Dear colleague,

The smallest model of a hydrogen hop in a contact metal, such as your palladium layer, has one coordinate: a particle crosses an inverted parabola. Its transmission follows in closed form from one identity among Weber functions, and the thermal average of that transmission singles out the crossover temperature $T_c=\hbar\omega/(2\pi k_B)$. I derive the identity, apply it, and compare the result with a barrier of finite width that can be solved without it.

## The model

A particle of mass $m$ obeys the Schrödinger equation in the static potential

$$V(x)=V_0-\tfrac12Kx^2,\qquad K=m\omega^2 .$$

The host atoms are fixed, the particle exchanges no energy with them during the crossing, and there is no other coordinate. Energies are measured from the level of the site where the hop starts. The time factor is $e^{-iEt/\hbar}$.

I assume a height $V_0$ of 0.2 eV and a curvature $K$ of 0.5 eV/Å², both the same for hydrogen (1.008 amu) and deuterium (2.014 amu). These are parameters of a model metal, so the numbers below belong to the model and are not properties of palladium. They give $\hbar\omega$ = 45.5 meV for H and 32.2 meV for D.

With the scaled variables

$$\xi=\frac{x}{\ell},\qquad \ell=\sqrt{\frac{\hbar}{2m\omega}},\qquad \varepsilon=\frac{E-V_0}{\hbar\omega},$$

where $\ell$ = 0.213 Å for H, the Schrödinger equation becomes

$$\frac{d^2\psi}{d\xi^2}+\Big(\frac{\xi^2}{4}+\varepsilon\Big)\psi=0. \tag{1}$$

The transmission therefore depends on the single number $\varepsilon$.

## The general statement: Weber's connection formula

Weber's equation, for complex $z$ and complex order $\nu$, is

$$w''+\Big(\nu+\frac12-\frac{z^2}{4}\Big)w=0. \tag{2}$$

Its coefficients have no singularity at finite $z$, so its solutions are entire functions. For $\operatorname{Re}\nu<0$ define

$$D_\nu(z)=\frac{e^{-z^2/4}}{\Gamma(-\nu)}\int_0^\infty y^{-\nu-1}e^{-zy-y^2/2}\,dy .$$

Inserting this into (2) turns the integrand into a multiple of the $y$-derivative of $y^{-\nu}e^{-zy-y^2/2}$. That function vanishes at both ends, so $D_\nu$ is a solution. Watson's lemma gives, for large $|z|$ and with the principal value of the power,

$$D_\nu(z)=z^\nu e^{-z^2/4}\,\big[1+O(z^{-2})\big],\qquad |\arg z|<\frac{\pi}{2}. \tag{3}$$

At $z=0$ the integral is a gamma function, and the duplication formula gives

$$D_\nu(0)=\frac{2^{\nu/2}\sqrt\pi}{\Gamma\big(\frac{1-\nu}{2}\big)},\qquad D_\nu'(0)=-\frac{2^{(\nu+1)/2}\sqrt\pi}{\Gamma\big(-\frac{\nu}{2}\big)} .$$

These initial values are entire in $\nu$, and they define $D_\nu$ for every order.

Equation (2) is unchanged by $z\to-z$, and also by the joint replacement $\nu\to-\nu-1$, $z\to-iz$. Hence $D_\nu(-z)$ and $D_{-\nu-1}(-iz)$ solve it too, and we look for constants $A$ and $B$ with

$$D_\nu(z)=A\,D_\nu(-z)+B\,D_{-\nu-1}(-iz).$$

Two solutions of (2) coincide if their values and slopes agree at the origin. Take $-1<\operatorname{Re}\nu<0$ for the moment. The reflection and duplication formulas of the gamma function give

$$\frac{D_{-\nu-1}(0)}{D_\nu(0)}=-\sqrt{\frac2\pi}\,\Gamma(-\nu)\sin\frac{\pi\nu}{2},\qquad \frac{D_{-\nu-1}'(0)}{D_\nu'(0)}=\sqrt{\frac2\pi}\,\Gamma(-\nu)\cos\frac{\pi\nu}{2}.$$

With $b=B\sqrt{2/\pi}\,\Gamma(-\nu)$, the two matching conditions read

$$1-A=-b\sin\frac{\pi\nu}{2},\qquad 1+A=-ib\cos\frac{\pi\nu}{2}.$$

Their sum is $2=-ib\,e^{-i\pi\nu/2}$. Thus $b=2e^{i\pi(\nu+1)/2}$ and $A=e^{i\pi\nu}$, and we have the connection formula

$$\boxed{D_\nu(z)=e^{i\pi\nu}D_\nu(-z)+\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{i\pi(\nu+1)/2}\,D_{-\nu-1}(-iz)} \tag{4}$$

Both sides are entire in $\nu$, so by the identity theorem (4) holds for all complex $\nu$ and $z$.

You can check two cases by hand. For $\nu=n=0,1,2,\dots$ the factor $1/\Gamma(-n)$ vanishes, leaving $D_n(z)=(-1)^nD_n(-z)$, the parity of the harmonic oscillator states. For $\nu=-1$ we have $D_{-1}(z)=\sqrt{\pi/2}\,e^{z^2/4}\operatorname{erfc}(z/\sqrt2)$ and $D_0(z)=e^{-z^2/4}$, and (4) reduces to $\operatorname{erfc}(y)+\operatorname{erfc}(-y)=2$.

## Transmission through the parabola

The substitution

$$z=e^{-i\pi/4}\xi,\qquad \nu=-\tfrac12+i\varepsilon$$

turns (1) into (2). Write $s=|\xi|$ and introduce the wave

$$f(s)=s^{-1/2+i\varepsilon}\,e^{is^2/4}.$$

Its current in the direction of growing $s$ is proportional to $\operatorname{Im}(f^*f')=\tfrac12+\varepsilon/s^2$, which tends to $\tfrac12$. Far out on either side, $f$ therefore runs away from the barrier, and $f^*$ runs toward it with a current of the same magnitude.

Choose $\psi=D_\nu(e^{-i\pi/4}\xi)$. On the right $\arg z=-\pi/4$, and (3) gives

$$\psi\simeq e^{-i\pi\nu/4}f(s),\qquad \xi\to+\infty .$$

No wave arrives from the right, so this is the state of a particle sent in from the left.

On the left $\arg z=3\pi/4$, outside the sector of (3). The connection formula replaces this argument by $-z=e^{-i\pi/4}s$ and $-iz=e^{i\pi/4}s$, both inside the sector. Applying (3) to each term of (4) gives

$$\psi\simeq e^{i\pi\nu}e^{-i\pi\nu/4}f(s)+\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{i\pi(\nu+1)/4}f^*(s),\qquad \xi\to-\infty .$$

The first term of (4) has become the reflected wave and the second the incident wave. Dividing by the incident amplitude, we obtain the transmission and reflection amplitudes

$$t=\frac{\Gamma(\frac12-i\varepsilon)}{\sqrt{2\pi}}\,e^{\pi\varepsilon/2},\qquad r=e^{i\pi\nu}t=-i\,e^{-\pi\varepsilon}\,t .$$

For real $\varepsilon$ the reflection formula gives $|\Gamma(\frac12-i\varepsilon)|^2=\pi/\cosh\pi\varepsilon$. The transmission probability, which I call $\mathcal T$ to keep $T$ for temperature, is then

$$\boxed{\mathcal T(E)=|t|^2=\frac{1}{1+\exp\!\big[-2\pi(E-V_0)/\hbar\omega\big]}} \tag{5}$$

This holds at every real energy, below and above the top, because the corrections in (3) vanish in the limit that defines the amplitudes. The reflection probability is $|r|^2=1/(1+e^{2\pi\varepsilon})$, so $|r|^2+|t|^2=1$. At the top the coefficient $e^{i\pi\nu}$ has modulus one, the two outgoing waves carry equal currents, and $\mathcal T=\tfrac12$ for any mass and any curvature.

## Comparison with a barrier of finite width

Keep the parabola for $|\xi|\le L$ and continue the potential outside at the constant value that it has reached. There the solutions are plane waves with the scaled wave number $q=\sqrt{\varepsilon+L^2/4}$, taken real and positive. Inside, (1) has the even and odd solutions

$$u=e^{i\xi^2/4}M\big(p,\tfrac12,-\tfrac{i}{2}\xi^2\big),\qquad v=\xi\,e^{i\xi^2/4}M\big(p+\tfrac12,\tfrac32,-\tfrac{i}{2}\xi^2\big),$$

where $M$ is Kummer's confluent hypergeometric function and $p=\tfrac14-\tfrac{i}{2}\varepsilon$. Both are real, since they solve a real equation with the real initial data $u(0)=v'(0)=1$ and $u'(0)=v(0)=0$. Their Wronskian is $uv'-vu'=1$.

For $\xi>L$ they continue as $A_e\cos[q(\xi-L)+\delta_e]$ and $A_o\cos[q(\xi-L)+\delta_o]$. The combination $e^{i\delta_e}u/A_e-e^{i\delta_o}v/A_o$ has a unit wave arriving from the left and none from the right. Its transmitted amplitude is $(e^{2i\delta_e}-e^{2i\delta_o})/2$, so the transmission probability is $\sin^2(\delta_e-\delta_o)$.

The Wronskian gives $qA_eA_o\sin(\delta_e-\delta_o)=1$. Matching value and slope at $L$ gives $A_e^2=u^2+u'^2/q^2$, and likewise for $A_o$. Therefore

$$\mathcal T_L=\frac{q^2}{(q^2u^2+u'^2)(q^2v^2+v'^2)}\bigg|_{\xi=L}. \tag{6}$$

No connection formula entered this result. At $s=L$ we have $f'/f=iq\,[1+O(L^{-2})]$, so the waves $f$ and $f^*$ join the plane waves with a reflection that vanishes as $L\to\infty$. At fixed $\varepsilon$, (6) must then tend to (5).

At the top you can take this limit directly. For $\varepsilon=0$ and $\xi>0$, the solutions $u$ and $v$ are multiples of $\sqrt\xi\,J_{-1/4}(\xi^2/4)$ and $\sqrt\xi\,J_{1/4}(\xi^2/4)$. At large argument these Bessel functions oscillate as cosines of $\xi^2/4-\pi/8$ and $\xi^2/4-3\pi/8$. The phases differ by $\pi/4$, and $\sin^2(\pi/4)=\tfrac12$.

In our model the parabola reaches the site level $V=0$ at $L_0=2\sqrt{V_0/\hbar\omega}$. For H this is $L_0$ = 4.19, a half-width of 0.894 Å. The table compares that barrier and a much wider parabola with the general result.

| $\varepsilon$ | $E$ for H (meV) | Eq. (6), $L=L_0$ | Eq. (6), $L$ = 40 | Eq. (5) |
|---|---|---|---|---|
| $-1/2$ | 177 | 0.04703 | 0.04139 | 0.04142 |
| $0$ | 200 | 0.4707 | 0.4998 | 0.5000 |
| $+1/2$ | 223 | 0.9568 | 0.9588 | 0.9586 |

The wide barrier agrees with (5) to better than one percent at all three energies. The column for $L_0$ shows the effect of ending the same parabola at the site level.

## The crossover temperature

Return to the unbounded parabola, and let the incident states be occupied with the Boltzmann weight $e^{-\beta E}$, where $\beta=1/k_BT$. In one dimension the product of velocity and density of states is independent of energy, so the flux across the barrier is proportional to $\int\mathcal T e^{-\beta E}dE$. For a classical particle, $\mathcal T$ is replaced by a unit step at $V_0$. At equal occupation the ratio of the two fluxes is

$$\kappa=\beta\int_{-\infty}^{\infty}\mathcal T(E)\,e^{-\beta(E-V_0)}\,dE .$$

Define

$$T_c=\frac{\hbar\omega}{2\pi k_B},\qquad a=\frac{T_c}{T},$$

and substitute $y=e^{-2\pi\varepsilon}$. The integral becomes Euler's beta integral,

$$\kappa=a\int_0^\infty\frac{y^{a-1}}{1+y}\,dy=\frac{\pi a}{\sin\pi a},\qquad T>T_c . \tag{7}$$

The condition $T>T_c$ comes from the low energies. Far below the top the integrand $\mathcal Te^{-\beta E}$ varies as $e^{2\pi(1-a)\varepsilon}$, and the integral converges when the transmission falls faster than the occupation rises. The model gives $T_c$ = 84.1 K for H and 59.5 K for D. At fixed curvature $T_c$ is proportional to $m^{-1/2}$ and independent of $V_0$.

To find which energies carry the flux, differentiate the logarithm of the integrand with respect to $\varepsilon$. The result is $2\pi(1-\mathcal T-a)$. For $T>T_c$ the maximum lies where $\mathcal T=1-a$, at

$$E_*=V_0+k_BT_c\ln\Big(\frac{T}{T_c}-1\Big).$$

Above $2T_c$ this energy is higher than the top. At $2T_c$, which is 168 K for H, the integrand is proportional to $1/\cosh\pi\varepsilon$. Half of the flux then passes below the top, and $\kappa=\pi/2$. As $T$ falls to $T_c$, the maximum moves down without bound. For $T\le T_c$ the integrand decreases with energy everywhere, so the lowest energy available has the greatest weight. This change is the crossover.

The integral (7) includes energies below the site level $E=0$, and their share can be bounded. They correspond to $y>Y=e^{V_0/k_BT_c}$, and $1/(1+y)<1/y$ shows that they contribute a fraction of $\kappa$ smaller than

$$\eta=\frac{a\,Y^{a-1}}{(1-a)\,\kappa}.$$

The part of the integral with $E\ge0$ is finite at every positive temperature. The divergence of (7) at $T_c$ thus comes from the unlimited supply of low energies in the unbounded parabola.

## What to look for in an Arrhenius plot

The barrier contributes the factor $\kappa e^{-\beta V_0}$ to a hop rate. Its Arrhenius slope defines an apparent activation energy,

$$E_a=-\frac{d}{d\beta}\ln\big(\kappa e^{-\beta V_0}\big)=V_0-k_BT\,(1-\pi a\cot\pi a). \tag{8}$$

With the assumed height and curvature, (7) and (8) give these values.

| $T$ (K) | $\kappa_{\rm H}$ | $\kappa_{\rm D}$ | $\kappa_{\rm H}/\kappa_{\rm D}$ | $E_a$ for H (meV) | $\eta$ for H |
|---|---|---|---|---|---|
| 300 | 1.14 | 1.07 | 1.07 | 193 | 8.1 × 10⁻¹⁰ |
| 200 | 1.36 | 1.16 | 1.17 | 189 | 6.0 × 10⁻⁸ |
| 150 | 1.79 | 1.31 | 1.36 | 183 | 3.9 × 10⁻⁶ |
| 100 | 5.52 | 1.96 | 2.82 | 150 | 0.012 |

Energies below the site level supply less than two percent of $\kappa_{\rm H}$ in every row. Since $\pi a/\sin\pi a$ increases on $0<a<1$, the lighter isotope has the larger enhancement. The occupation of the starting site cancels in $\kappa$, so it is a separate factor in a hop rate, and $\kappa_{\rm H}/\kappa_{\rm D}$ is the part of the isotope ratio that comes from transmission.

Expanding (8) for small $a$ gives

$$V_0-E_a=\frac{(\hbar\omega)^2}{12\,k_BT}\,\big[1+O(a^2)\big]=\frac{\pi^2k_BT_c^2}{3T}\,\big[1+O(a^2)\big].$$

Within the model you can therefore find $T_c$ without cooling to it. For the barrier factor $\kappa e^{-\beta V_0}$ alone, that is, once the whole prefactor including the quantum occupation of the starting site is divided out of the rate, the leading fall of $E_a$ is linear in $1/T$, with a coefficient inversely proportional to the isotope's mass. That coefficient fixes $T_c$, and with it the curvature of the barrier, $K=m\,(2\pi k_BT_c/\hbar)^2$.

The plot below shows $E_a$ from (8) and its leading linear approximation against $1/T$, down to 100 K, for both isotopes with $V_0$ = 0.2 eV and $K$ = 0.5 eV/Å². Both curves start from $V_0$, the one for H with twice the slope of the one for D, and they bend below their straight lines as $T$ falls toward $T_c$. For H the leading term gives a fall of 6.7 meV against the full 7.1 meV at 300 K, but only 20 meV against 50 meV at 100 K, so you should read the slope well above $T_c$.

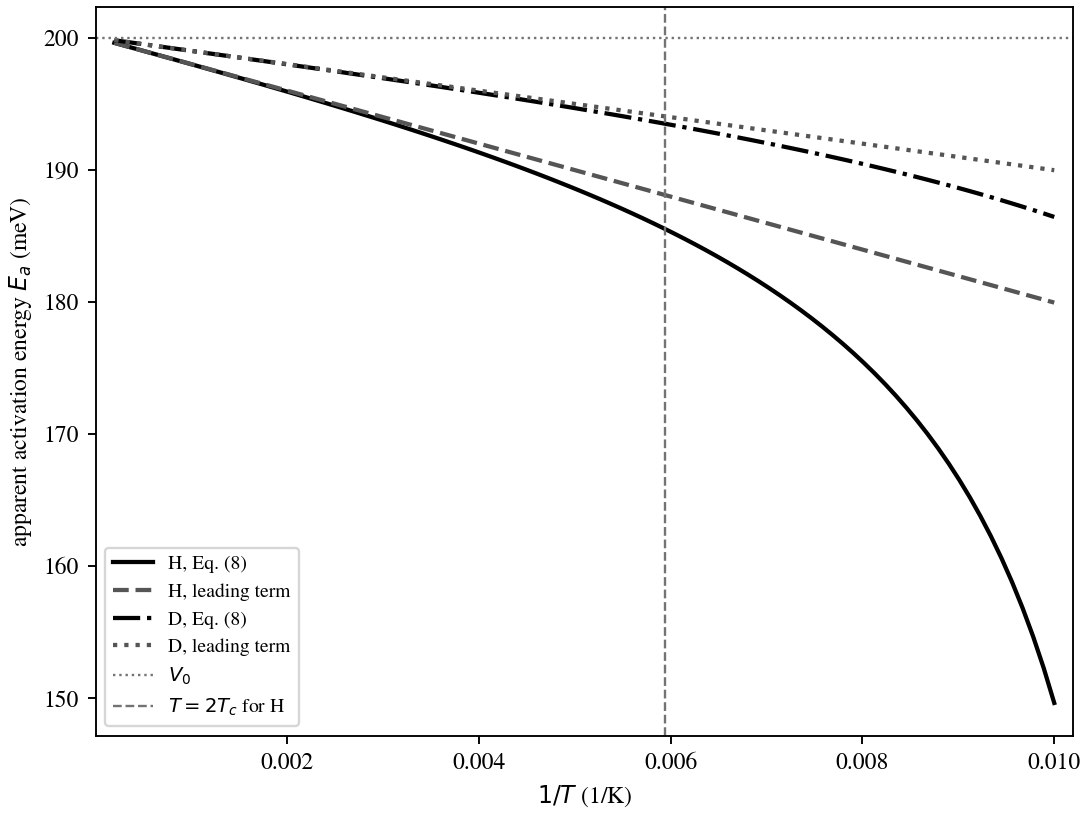

With best regards